Dear colleague,

Two magnetic tunnel junctions and one AND gate make a multiplier: each junction supplies a random bit stream, and the fraction of ones at the gate output estimates the product of the two stream means. The problems below lead to the number of bits this takes, first for independent bits and then for junctions that remember their last state.

Conventions: a junction read in its high-resistance state gives bit 1, otherwise bit 0. The streams are a₁, a₂, … with mean x and b₁, b₂, … with mean y, where x and y lie between 0 and 1. The gate output in cycle i is zᵢ = aᵢbᵢ, and p = xy. E[·] denotes an expectation value. The rms error is the root of the expected squared difference between the estimate and p.

PROBLEM 1. One clock cycle

In a given cycle, a and b are independent. Find the mean and variance of z = ab.

Solution. Independence lets the expectation factorise:

E[z] = E[a] E[b] = xy = p.

Since z is 0 or 1, z² = z, and so

Var(z) = E[z²] − E[z]² = p − p² = p(1 − p).

If the same bit were fed to both inputs, then z = a² = a, and the output mean would be x instead of x².

PROBLEM 2. N clock cycles

Let the bits also be independent from cycle to cycle. The estimate is P = (z₁ + … + z_N)/N. Find its rms error.

Solution. Each term has mean p, so E[P] = p, and the mean squared error equals the variance of P. The outputs of different cycles are independent, so their variances add:

Var(P) = N p(1 − p)/N² = p(1 − p)/N.

The rms error is therefore

σ = √[p(1 − p)/N].

PROBLEM 3. The sequence-length law

Let n be a positive integer. Find the smallest N for which the rms error is at most 2^(−n) for every p between 0 and 1.

Solution. Completing the square gives

p(1 − p) = 1/4 − (p − 1/2)².

The largest value is 1/4, at p = 1/2. The multiplier can reach this point, for instance with x = y = 1/√2. The requirement for every p is thus the requirement at p = 1/2:

1/(4N) ≤ 4^(−n), or N ≥ 4^n/4 = 4^(n−1).

The right-hand side is an integer, so the smallest length is

N = 4^(n−1).

At this length the error equals 2^(−n) at p = 1/2 and is smaller at every other p. Raising n by one halves the permitted error and multiplies the stream length by four.

PROBLEM 4. The memory of a junction

Model a junction as a two-state system that jumps from 0 to 1 at rate k₊ and from 1 to 0 at rate k₋, with constant rates and no other memory. It is in its stationary state and is read every Δt. Find the covariance of two bits that lie k cycles apart.

Solution. Let w(t) be the probability of state 1 at time t. Then

dw/dt = k₊(1 − w) − k₋w = (x − w)/τ,

with τ = 1/(k₊ + k₋) and x = k₊τ. The stationary value is w = x, so x is the stream mean. If the junction is in state 1 at t = 0, the solution is

w(t) = x + (1 − x) exp(−t/τ).

Set r = exp(−Δt/τ), which lies between 0 and 1. Both bits are 1 with probability x[x + (1 − x)r^k], and subtracting x² gives

Cov(aᵢ, aᵢ₊ₖ) = x(1 − x) r^k.

Reading a junction at a finite interval thus leaves a positive correlation whenever 0 < x < 1, and the premise of Problem 2 no longer holds.

PROBLEM 5. The law with memory

Two such junctions are independent of each other and have the same τ at every setting of x and y. Find a stream length that keeps the rms error at or below 2^(−n) for all x and y.

Solution. Write q = r^k. The two junctions are independent, so the probability that zᵢ and zᵢ₊ₖ are both 1 factorises:

E[zᵢzᵢ₊ₖ] = [x² + x(1 − x)q] [y² + y(1 − y)q].

Subtracting p² = x²y² leaves the output covariance

cₖ = q[x²y(1 − y) + y²x(1 − x)] + q² x(1 − x)y(1 − y).

At q = 1 this expression equals xy − x²y² = p(1 − p). Hence

p(1 − p)q − cₖ = x(1 − x)y(1 − y)(q − q²) ≥ 0,

because q lies between 0 and 1. The output covariance therefore obeys cₖ ≤ p(1 − p)r^k.

Among N cycles there are N − k pairs at distance k, and each pair enters the variance twice:

Var(P) = (1/N²)[N p(1 − p) + 2 Σ (N − k)cₖ], with k from 1 to N − 1.

Replace cₖ by its bound, N − k by N, and extend the sum to infinity. None of these steps lowers the right-hand side, so

Var(P) ≤ [p(1 − p)/N] [1 + 2r/(1 − r)] = [p(1 − p)/N] (1 + r)/(1 − r).

With r = exp(−Δt/τ), the last factor is coth(Δt/2τ). Using p(1 − p) ≤ 1/4 as in Problem 3, a sufficient length is

N ≥ 4^(n−1) coth(Δt/2τ).

For Δt/τ → ∞ the factor tends to 1, and the law of Problem 3 returns.

PROBLEM 6. Choosing the read interval

Take n = 8 and an assumed relaxation time τ = 10 ns for both model junctions. Compare read intervals of 5, 20 and 60 ns. What does each cost in bits and in time, and what happens if the memory is ignored?

Solution. The target error is 2^(−n) = 0.00391. Independent bits would need 4^(n−1) = 16384 of them. With memory, round 4^(n−1) coth(Δt/2τ) up to an integer N. The run time is T = NΔt:

Δt = 5 ns: N = 66896, T = 0.334 ms
Δt = 20 ns: N = 21513, T = 0.430 ms
Δt = 60 ns: N = 16466, T = 0.988 ms

Down the list the number of bits falls and the run time rises. Faster reading buys time at the price of more gate cycles.

The gain in time has a floor. With u = Δt/2τ, the run time before rounding is

T = 2τ 4^(n−1) u coth u.

The derivative of u coth u is [sinh(2u)/2 − u]/sinh²u, which is positive for u > 0 because sinh(2u) > 2u. As u → 0, u coth u tends to 1. The time guaranteed by this bound therefore decreases towards

2τ 4^(n−1) = 0.328 ms

as the reads become denser, and stays above it at any finite interval.

The run time with memory leaves the floor almost flat at short read intervals, then bends upwards and joins the straight line for independent bits. Both curves show the time before rounding against Δt, for n = 8 and τ = 10 ns, and the points mark the three intervals in the list. The floor and the straight line cross at Δt = 2τ, in the middle of the bend.

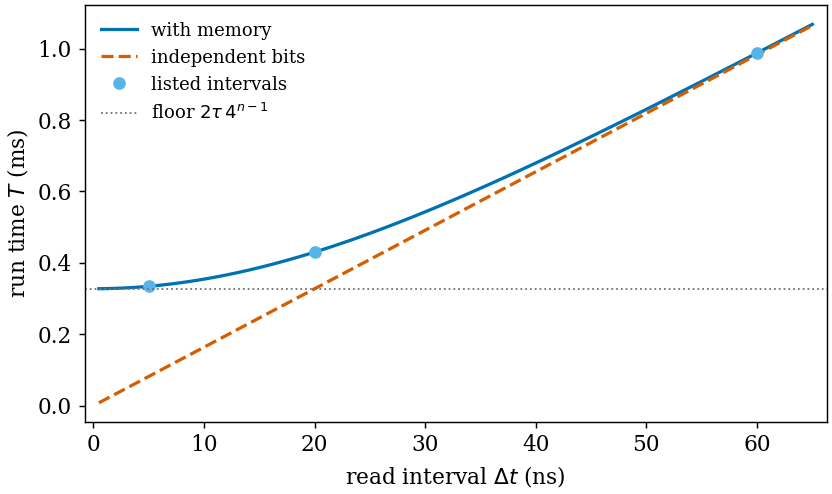

To see the cost of ignoring the memory, hold stream b at 1 and set x = 1/2. Then p = 1/2 and cₖ = r^k/4, and the finite sum of Problem 5 gives

Var(P) = (1/4N) {(1 + r)/(1 − r) − 2r(1 − r^N)/[N(1 − r)²]}.

With Δt = 20 ns and the 16384 bits of the independent law, the rms error is 0.00448, which is 1.15 times the target. With the 21513 bits from the list it is below the target.

For your junction pair the recipe is this: measure τ from the decay of the bit covariance, choose Δt, and run for 4^(n−1) coth(Δt/2τ) cycles, rounded up. This rests on constant jump rates, a common τ, stationary starts, stream means set exactly to x and y, and two junctions that do not influence each other.